# Why is the degeneracy of a spherical top $(2J+1)^2$, and what does its partition sum add up to?

For a linear rotor I count $2J+1$ states per level, but for a spherical top I am told to use $(2J+1)^2$. Where does the second factor come from? Can the partition sum be evaluated with control over the error, instead of just replacing it by an integral? I would like the partition sum and the most populated $J$ for SF$_6$ in a jet cooled to 30 K, and I am unsure how the six identical fluorine nuclei enter.

## Answer

The second factor counts the projections of the angular momentum on an axis fixed in the molecule. The partition sum follows from Poisson summation, which also bounds the error.

### Premises

1. The molecule is a rigid body in field-free space. It stays in one nondegenerate electronic and vibrational state that carries no angular momentum.
2. Its three principal moments of inertia have the same value $I$. The rotational constant $B=\hbar^2/2I$ is an energy, and energies are counted from the level $J=0$.
3. All states are populated according to the Boltzmann law at one temperature $T$. With $k$ the Boltzmann constant, I write $x=B/kT$.
4. In steps 1 to 4 the nuclei are distinguishable and their spins are not counted. Step 5 replaces this premise.

### 1. Levels and degeneracy

Let $\hat J_1,\hat J_2,\hat J_3$ be the components of the angular momentum along the principal axes. With equal moments, the kinetic energy of the rigid body is

$$\hat H=\frac{\hat J_1^2+\hat J_2^2+\hat J_3^2}{2I}=\frac{\hat{\mathbf J}^2}{2I}.$$

An orientation is a rotation, specified by Euler angles $\alpha,\beta,\gamma$, so a wavefunction is a square-integrable function on the rotation group SO(3). By the Peter–Weyl theorem, the matrix elements of the irreducible representations of this group, the Wigner functions $D^J_{MK}$, give a complete orthonormal basis:

$$\psi_{JKM}=\sqrt{\frac{2J+1}{8\pi^2}}\;D^{J}_{MK}(\alpha,\beta,\gamma)^*,\qquad J=0,1,2,\dots$$

Here $M$ and $K$ label the rows and columns of a square matrix, and each runs from $-J$ to $J$. These functions are eigenfunctions of $\hat{\mathbf J}^2$, of the laboratory component $\hat J_Z$ and of the body component $\hat J_3$, with eigenvalues $\hbar^2J(J+1)$, $\hbar M$ and $\hbar K$.

The two projections are independent for the following reason. A body component is the scalar product of $\hat{\mathbf J}$ with a unit vector carried by the molecule. It is unchanged when the whole molecule is rotated, so it commutes with the laboratory components, which generate such rotations. The laboratory ladder operators therefore change $M$ at fixed $K$, and the body ladder operators change $K$ at fixed $M$.

The eigenvalue of $\hat H$ contains neither $K$ nor $M$ and increases strictly with $J$. The levels and their degeneracies are thus

$$E_J=BJ(J+1),\qquad g_J=(2J+1)^2. \tag{1}$$

### 2. Poisson summation

The partition sum is

$$q=\sum_{J=0}^\infty(2J+1)^2e^{-xJ(J+1)}. \tag{2}$$

Put $y_J=J+\tfrac12$, so that $2J+1=2y_J$ and $J(J+1)=y_J^2-\tfrac14$. The summand is even in $y_J$, and the replacement $J\to-J-1$ reverses the sign of $y_J$. The sum over $J\ge0$ is therefore half the sum over all integers:

$$q=2e^{x/4}\sum_{n=-\infty}^{\infty}y_n^2\,e^{-xy_n^2}.$$

Define the auxiliary function

$$\Theta(x,\varphi)=\sum_{n=-\infty}^{\infty}e^{-xy_n^2+i\varphi y_n},$$

whose angle $\varphi$ will be needed in step 5. This series and its derivatives converge uniformly on closed bounded regions with $x>0$, so it may be differentiated term by term:

$$q=-2e^{x/4}\,\partial_x\Theta(x,0). \tag{3}$$

For a smooth function $f$ that decays rapidly together with its derivatives, Poisson's formula on the half-integers reads

$$\sum_{n=-\infty}^{\infty}f(n+\tfrac12)=\sum_{m=-\infty}^{\infty}(-1)^m\tilde f(2\pi m),\qquad \tilde f(\omega)=\int_{-\infty}^{\infty}f(y)\,e^{-i\omega y}\,dy.$$

The sign $(-1)^m=e^{i\pi m}$ comes from the shift by $\tfrac12$. For $f(y)=e^{-xy^2+i\varphi y}$, completing the square gives $\tilde f(\omega)=\sqrt{\pi/x}\;e^{-(\varphi-\omega)^2/4x}$. Hence

$$\Theta(x,\varphi)=\sqrt{\frac{\pi}{x}}\sum_{m=-\infty}^{\infty}(-1)^m e^{-(\varphi-2\pi m)^2/4x}. \tag{4}$$

This series can be differentiated term by term for the same reason. At $\varphi=0$, each term requires

$$-2\,\partial_x\!\left(x^{-1/2}e^{-\pi^2m^2/x}\right)=x^{-3/2}\left(1-\frac{2\pi^2m^2}{x}\right)e^{-\pi^2m^2/x}.$$

Inserting this in (3), taking out the term $m=0$ and pairing $m$ with $-m$ gives

$$\boxed{q=q_0\,(1+\delta),\qquad q_0=\sqrt\pi\left(\frac{kT}{B}\right)^{3/2}e^{B/4kT}} \tag{5}$$

with

$$\delta=2\sum_{m=1}^\infty(-1)^{m+1}\left(\frac{2\pi^2m^2}{x}-1\right)e^{-\pi^2m^2/x}.$$

Equation (5) holds at every $T>0$. The factor $q_0$ equals $e^{x/4}\int_0^\infty4y^2e^{-xy^2}dy$, which is the integral of the summand of (2) taken from $J=-\tfrac12$ upward.

### 3. The size of the remainder

The terms of $\delta$ have the form $\pm2F(u_m)$, with $F(u)=(2u-1)e^{-u}$ and $u_m=\pi^2m^2/x$. Since $F'(u)=(3-2u)e^{-u}$, the function $F$ is positive and decreases to zero for $u\ge\tfrac32$.

If $x\le2\pi^2/3$, every $u_m$ lies in that range. The series then alternates with decreasing terms, and by the Leibniz criterion its sum lies between zero and its first term:

$$0<\delta<2\left(\frac{2\pi^2kT}{B}-1\right)e^{-\pi^2kT/B}. \tag{6}$$

At $kT=B$ this bound is 0.0019, and it falls as $T$ rises. The remainder vanishes faster than any power of $B/kT$.

### 4. The most populated level

The fraction of molecules in level $J$ is

$$p_J=\frac{(2J+1)^2e^{-xJ(J+1)}}{q}.$$

Treated as a function of a continuous $y=J+\tfrac12>0$, its logarithm is $2\ln y-xy^2$ plus a constant. The first derivative, $2/y-2xy$, vanishes at $y=x^{-1/2}$. The second derivative, $-2/y^2-2x$, is negative, so this is the single maximum:

$$\boxed{J_*=\sqrt{\frac{kT}{B}}-\frac12} \tag{7}$$

For $kT\ge B/4$ we have $J_*\ge0$, and the most populated level is one of the two integers enclosing $J_*$. The ratio

$$\frac{p_{J+1}}{p_J}=\left(\frac{2J+3}{2J+1}\right)^2e^{-2x(J+1)} \tag{8}$$

decides between them.

### 5. Identical nuclei in an octahedron

Now assume a regular octahedron with six identical ligand nuclei of spin $\tfrac12$ around a spinless central nucleus. Assume also that the electronic and vibrational state is unchanged by the 24 rotations that carry the octahedron into itself.

Each such rotation $P$ permutes the ligands. It acts on the index $K$ and on the spins, and it leaves $M$ alone. The Pauli principle requires that it multiply the state by the sign of the permutation. The remaining permutations lead to labelled frames that no rotation reaches; they fix the wavefunction on those frames and add no states.

The number of allowed states is therefore the trace of the projector $\frac1{24}\sum_P\operatorname{sgn}(P)\,P$. For a rotation by $\varphi$, the trace of $P$ is a product of three factors:

- The index $M$ gives $2J+1$.
- The index $K$ gives $\chi_J(\varphi)=\sum_{K=-J}^{J}e^{iK\varphi}=\sin[(J+\tfrac12)\varphi]/\sin(\varphi/2)$, with $\chi_J(0)=2J+1$.
- The spins give $2^\nu$, where $\nu$ is the number of cycles of the permutation, because an unchanged spin configuration is one that is constant on each cycle.

| Rotation | Number | Cycle lengths | Sign | $2^\nu$ |
|---|---|---|---|---|
| identity | 1 | 1, 1, 1, 1, 1, 1 | $+$ | 64 |
| $2\pi/3$ about a face centre | 8 | 3, 3 | $+$ | 4 |
| $\pi/2$ about a bond | 6 | 4, 1, 1 | $-$ | 8 |
| $\pi$ about a bond | 3 | 2, 2, 1, 1 | $+$ | 16 |
| $\pi$ about an edge midpoint | 6 | 2, 2, 2 | $-$ | 8 |

The last two rows cancel. The weight that replaces $g_J$ is

$$w_J=(2J+1)\left[\tfrac83(2J+1)+\tfrac43\chi_J(\tfrac{2\pi}3)-2\chi_J(\tfrac\pi2)\right]. \tag{9}$$

The partition sum with these weights is $Q=\tfrac83q+\tfrac43S(2\pi/3)-2S(\pi/2)$, where

$$S(\varphi)=\sum_{J=0}^\infty(2J+1)\chi_J(\varphi)\,e^{-xJ(J+1)}=-\frac{e^{x/4}}{\sin(\varphi/2)}\,\partial_\varphi\Theta(x,\varphi).$$

The second form follows by extending the sum to all integers, as in step 2. Differentiating (4) gives

$$S(\varphi)=q_0\sum_{m=-\infty}^{\infty}(-1)^m\,\frac{\varphi-2\pi m}{2\sin(\varphi/2)}\,e^{-(\varphi-2\pi m)^2/4x}.$$

As $x\to0$, the most slowly decaying exponential belongs to $m=0$ at $\varphi=\pi/2$, and the next to $m=0$ at $\varphi=2\pi/3$. Thus

$$Q=\frac{2^6}{24}\,q_0\left[1-\frac{3\pi}{8\sqrt2}\,e^{-\pi^2/16x}+O\!\left(e^{-\pi^2/9x}\right)\right]. \tag{10}$$

Up to exponentially small terms, the identical nuclei multiply $q_0$ by the number of spin states and divide it by the symmetry number 24.

The reduced temperature $kT/B$ alone decides how close the sums $q$ and $Q$ come to their leading terms $q_0$ and $\tfrac83q_0$, and the figure shows both ratios, with the sums added term by term. The ratio $q/q_0$ lies just under the upper limit given by (6) and is within 0.0019 of one at $kT=B$. With identical nuclei the ratio dips below one and returns only at several times that temperature, where it follows the first correction in (10).

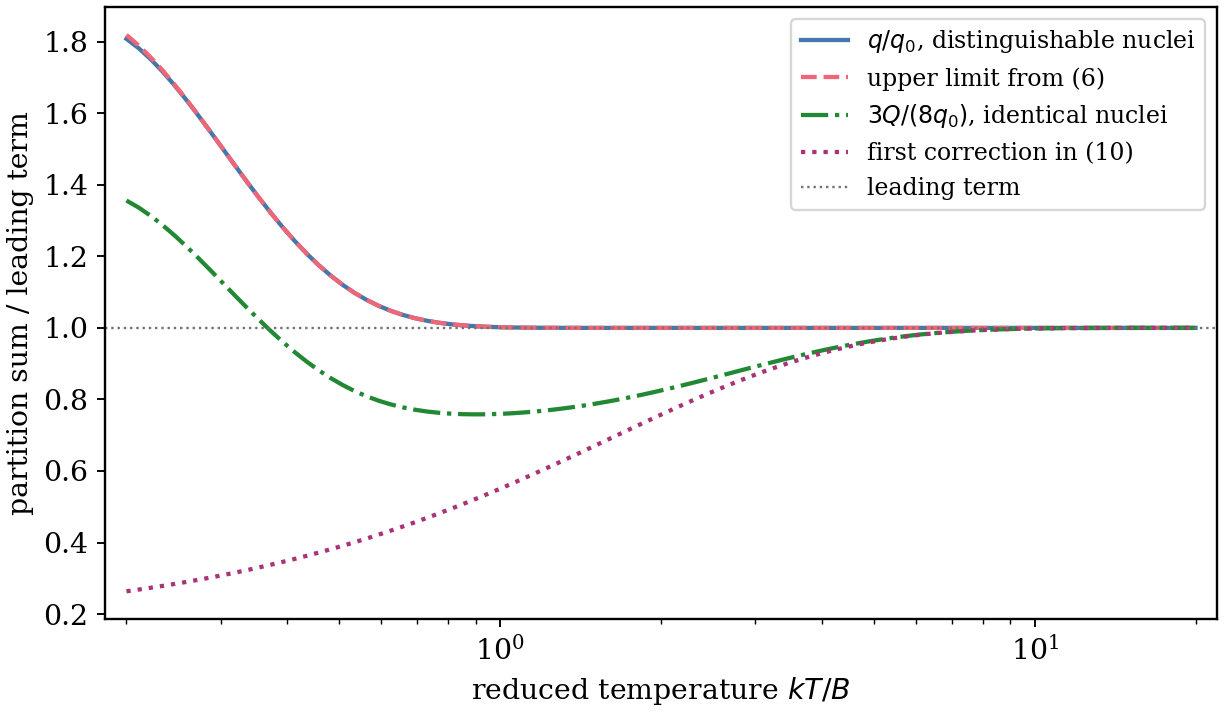

### 6. A model of SF$_6$ at 30 K

Take the octahedron of step 5 with ligand mass $m_{\mathrm F}$ = 19 amu and an assumed bond length $r$ = 1.6 Å. Premise 3 is applied to the jet at 30 K, spin states included. The numbers below belong to this model.

With the bonds along the coordinate axes, the products of inertia vanish. Each axis has four ligands at distance $r$, so all three moments equal $I=4m_{\mathrm F}r^2$, which is 3.23 × 10⁻⁴⁵ kg m². This gives $B/hc$ = 0.0866 cm⁻¹ and $kT/B$ = 240.6.

Equation (5) gives $q_0$ = **6623.7**, and term-by-term addition of (2) gives 6623.7. The base-ten logarithm of the bound (6) is -1027.5. With identical nuclei, (10) gives $Q$ = **17663**; the leading relative correction in its bracket has magnitude 2.8 × 10⁻⁶⁵.

Equation (7) gives $J_*$ = 15.01. At $J$ = 15 the ratio (8) is 0.992, below one, so this is the most populated level for distinguishable nuclei. The populations around it are:

| $J$ | $g_J$ | $p_J$ (%) | $w_J$ | $w_Je^{-xJ(J+1)}/Q$ (%) |
|---|---|---|---|---|
| 14 | 841 | 5.31 | 2262 | 5.35 |
| 15 | 961 | 5.35 | 2666 | 5.57 |
| 16 | 1089 | 5.31 | 2838 | 5.19 |

To locate the maximum for identical nuclei, note that both characters in (9) take the values $0$ or $\pm1$, so $w_J\le\tfrac23(2J+1)(8J+9)$. This upper limit times the Boltzmann factor has a concave logarithm, and it is larger at $J$ = 15 than at either neighbour, so it peaks there. At that $J$ the weight $w_J$ equals its upper limit. The most populated level of the model with identical nuclei is therefore also **$J$ = 15**.